## Temperature coefficient of avalanche breakdown in a model GaN p-i-n diode

### The problem

**Lecturer:** A GaN p-i-n diode at $T$ = 300 K has an intrinsic layer of fixed width $W$ = 5 µm. Take the field in that layer as uniform, with magnitude $E$, and let $V=EW$ be the potential drop across it. Electrons and holes create pairs at the local rates per unit length

$$\alpha=a_n\exp\left(-\frac{\varepsilon_n}{qE\lambda}\right),\qquad \beta=a_p\exp\left(-\frac{\varepsilon_p}{qE\lambda}\right),$$

and share the phonon-limited mean free path

$$\lambda=\lambda_0\tanh\frac{y}{2},\qquad y=\frac{\hbar\omega}{kT}.$$

Here $q$ is the elementary charge, $k$ the Boltzmann constant and $\hbar\omega$ the optical phonon energy. The band gap at 300 K is $E_g$ = 3.44 eV (compiled value, Wing 2021). The following parameters are assumed, so the results belong to this model diode:

- phonon energy $\hbar\omega$ = 91 meV;
- zero-temperature mean free path $\lambda_0$ = 3 nm;
- prefactors $a_n$ = 3.0 × 10⁷ cm⁻¹ and $a_p$ = 1.0 × 10⁷ cm⁻¹;
- ionisation energies $\varepsilon_n$ = 2 $E_g$ = 6.88 eV and $\varepsilon_p$ = 1.5 $E_g$ = 5.16 eV.

All of them keep these values when the temperature changes. Find (a) the drop $V_B$ at breakdown, (b) its temperature coefficient $\gamma=d\ln V_B/dT$ and slope $dV_B/dT$, and (c) $V_B$ at 450 K.

### (a) The breakdown voltage

**Student:** Before we start, why should a mean free path contain a hyperbolic tangent?

**Lecturer:** The phonon mode has the Bose–Einstein occupation $N=1/(e^y-1)$. Emission is proportional to $N+1$ and absorption to $N$. Our premise is that the inverse mean free path is proportional to their sum:

$$\frac{\lambda_0}{\lambda}=2N+1=\frac{e^y+1}{e^y-1}=\coth\frac{y}{2}.$$

With $kT$ = 25.85 meV we have $y$ = 3.520, $N$ = 0.0305 and $\lambda$ = 2.828 nm.

**Student:** Then I set $\alpha W=1$ and solve for the field.

**Lecturer:** That would ignore that $\beta$ differs from $\alpha$. Let electrons drift from $x=0$ to $x=W$ and holes the opposite way, with current densities of magnitude $J_n$ and $J_p$. In a steady state without recombination, $J=J_n+J_p$ is constant and

$$\frac{dJ_n}{dx}=\alpha J_n+\beta J_p=(\alpha-\beta)J_n+\beta J.$$

Inject an electron current $J_n(0)=J_0$. The solution is

$$J_n(x)=J_0e^{(\alpha-\beta)x}+\beta J\,\frac{e^{(\alpha-\beta)x}-1}{\alpha-\beta}.$$

No holes enter at $x=W$, so $J_n(W)=J$. Solving for the multiplication factor gives

$$M=\frac{J}{J_0}=\frac{\alpha-\beta}{\alpha e^{-(\alpha-\beta)W}-\beta}.$$

We define breakdown as the divergence of $M$. The denominator vanishes when $(\alpha-\beta)W=\ln(\alpha/\beta)$.

**Student:** But $\alpha=\beta$ satisfies that for any width.

**Lecturer:** There the numerator vanishes too, and the limit is $M=1/(1-\alpha W)$, which gives your condition. Dividing by $\alpha-\beta$ removes the false root:

$$W=\frac{\ln(\alpha/\beta)}{\alpha-\beta}=\int_0^1\frac{ds}{s\alpha+(1-s)\beta}.\tag{1}$$

Now introduce $u=E\lambda$, the potential drop over one mean free path. Both $\alpha$ and $\beta$ increase with $u$, so the integral decreases monotonically. It diverges as $u\to0$ and tends to $\ln(a_n/a_p)/(a_n-a_p)$ = 0.549 nm as $u\to\infty$. That length is smaller than $W$, so equation (1) has a single root $u_B$.

Solving numerically gives $u_B$ = 0.6571 V. At this root $\alpha$ = 852 cm⁻¹ and $\beta$ = 3890 cm⁻¹, and both $(\alpha-\beta)W$ and $\ln(\alpha/\beta)$ equal −1.52. Therefore

$E_B=u_B/\lambda$ = (0.6571 V)/(2.828 nm) = 2.324 × 10⁶ V/cm,

$V_B=E_BW$ = (2.324 × 10⁶ V/cm)(5.0 × 10⁻⁴ cm) = **1162 V**.

### (b) The temperature coefficient

**Student:** We needed a numerical root, and the two exponents are different. I don't see how the derivative can have a closed form.

**Lecturer:** Write equation (1) in terms of $u$. It contains $u$, $W$, $a_n$, $a_p$, $\varepsilon_n$ and $\varepsilon_p$. The last five are independent of temperature by premise, so the root $u_B$ is too. Hence

$$V_B(T)=\frac{Wu_B}{\lambda(T)}=V_0\coth\frac{y}{2},\qquad V_0=\frac{Wu_B}{\lambda_0},\tag{2}$$

with $V_0$ = 1095 V. The numerical root sits in $V_0$, which drops out of the logarithmic derivative. Use

$$\frac{d}{dy}\ln\coth\frac{y}{2}=-\frac{1}{2\sinh(y/2)\cosh(y/2)}=-\frac{1}{\sinh y},\qquad \frac{dy}{dT}=-\frac{y}{T}.$$

The two minus signs cancel, leaving

$$\boxed{\gamma=\frac{d\ln V_B}{dT}=\frac{\hbar\omega/(kT^2)}{\sinh(\hbar\omega/kT)}}\tag{3}$$

The coefficient is positive: heating shortens $\lambda$, so a larger field is needed to reach the same $u_B$. With our data,

$\gamma=y/(T\sinh y)$ = 3.520/(300 K × 16.88) = **6.95 × 10⁻⁴ K⁻¹**,

$dV_B/dT=\gamma V_B$ = (6.95 × 10⁻⁴ K⁻¹)(1162 V) = **0.808 V/K**.

**Student:** The phonon energy is more than three times $kT$. Shouldn't those phonons be frozen out?

**Lecturer:** Equation (3) includes the freezing out. Since $V_B=V_0(2N+1)$ and $dN/dT=N(N+1)\,y/T$, it can also be written

$$\gamma=\frac{y}{T}\,\frac{2N(N+1)}{2N+1}.$$

For $y\to0$ this approaches $1/T$, and for large $y$ it falls as $2ye^{-y}/T$. Our diode has $\gamma T=y/\sinh y$ = 0.209, so it retains that fraction of the classical value $1/T$.

**Student:** I still distrust a result with no width in it. A thinner layer needs a higher field.

**Lecturer:** It does, because a smaller $W$ raises $u_B$ in equation (1). That changes $V_0$ and leaves the temperature factor in equation (2) as it was. As a check that does not use equation (3), solve $1/M=0$ for the field at 1 K above and below 300 K, and form the central difference of $\ln V_B$ for two widths:

| $W$ (µm) | $E_B$ at 300 K (V/cm) | $V_B$ at 300 K (V) | $\Delta\ln V_B/\Delta T$ (K⁻¹) |
|---|---|---|---|
| 5 | 2.32 × 10⁶ | 1162 | 6.95 × 10⁻⁴ |
| 2 | 2.59 × 10⁶ | 518 | 6.95 × 10⁻⁴ |

Both rows reproduce equation (3).

**Student:** You tied the ionisation energies to the gap and then froze them. What if I let them vary? And is $V_B$ what I apply to the terminals?

**Lecturer:** Multiply both energies by a common factor $g(T)$. Equation (1) then fixes $u_B/g$, so $V_B$ is proportional to $g/\lambda$ and the term $d\ln g/dT$ is added to $\gamma$. Equation (3) is the contribution of the mean free path, and it is the whole coefficient under our premises of fixed energies, prefactors and width.

As for the terminals, $V_B$ includes the built-in potential $V_{bi}$. With no drop in the doped regions, the applied reverse voltage at breakdown is $V_R=V_B-V_{bi}$, and its slope is $dV_R/dT=\gamma V_B-dV_{bi}/dT$.

### (c) The hot diode

**Student:** For the last part I multiply the slope by 150 K and add it to $V_B$. That gives 1283 V.

**Lecturer:** That follows the tangent at 300 K, but the slope itself changes with temperature. At 450 K we have $y$ = 2.347, and equations (2) and (3) give a slope of 1.34 V/K, larger than the 0.808 V/K you used. Use equation (2) directly. The mean free path has fallen to 2.476 nm, so

$V_B=Wu_B/\lambda$ = (5000 nm)(0.6571 V)/(2.476 nm) = **1327 V**.

Your tangent falls short by 44 V. Between 300 K and 450 K the breakdown voltage of the model diode rises by 14.2 %, a percentage fixed by the phonon energy and the two temperatures.

Temperature runs along the horizontal axis of the plot, which compares $V_B$ from equation (2) with your tangent at 300 K, for fixed $W$ = 5 µm and $\hbar\omega$ = 91 meV. In the cold diode the phonons freeze out and $V_B$ levels off at $V_0$ = 1095 V. As the mode becomes occupied the curve bends upward, so the tangent lies below it on both sides of 300 K and the gap keeps widening beyond 450 K.

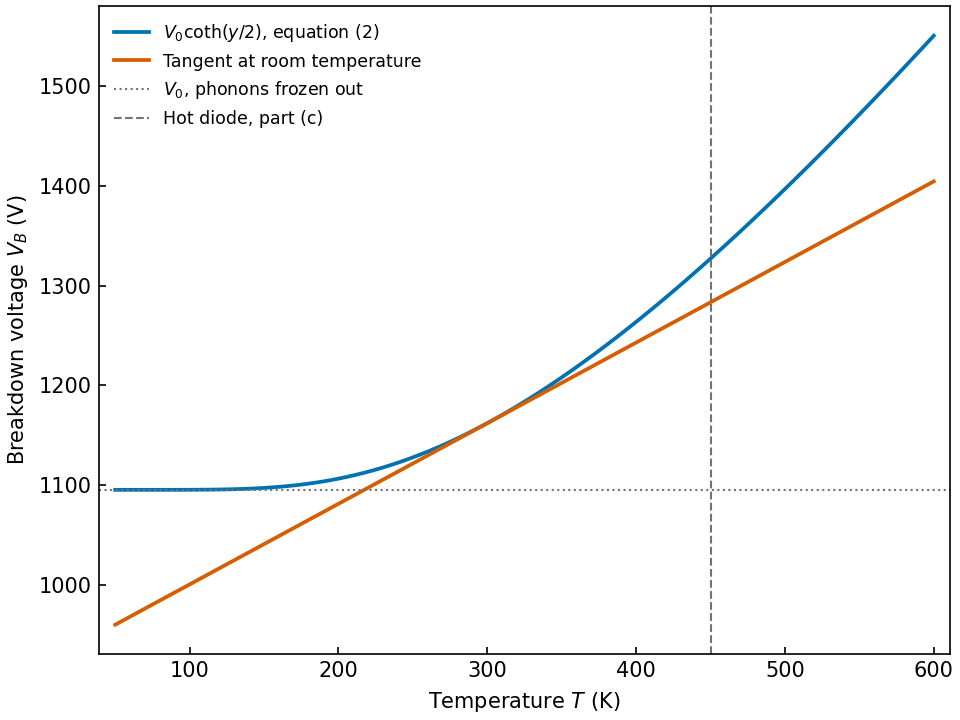

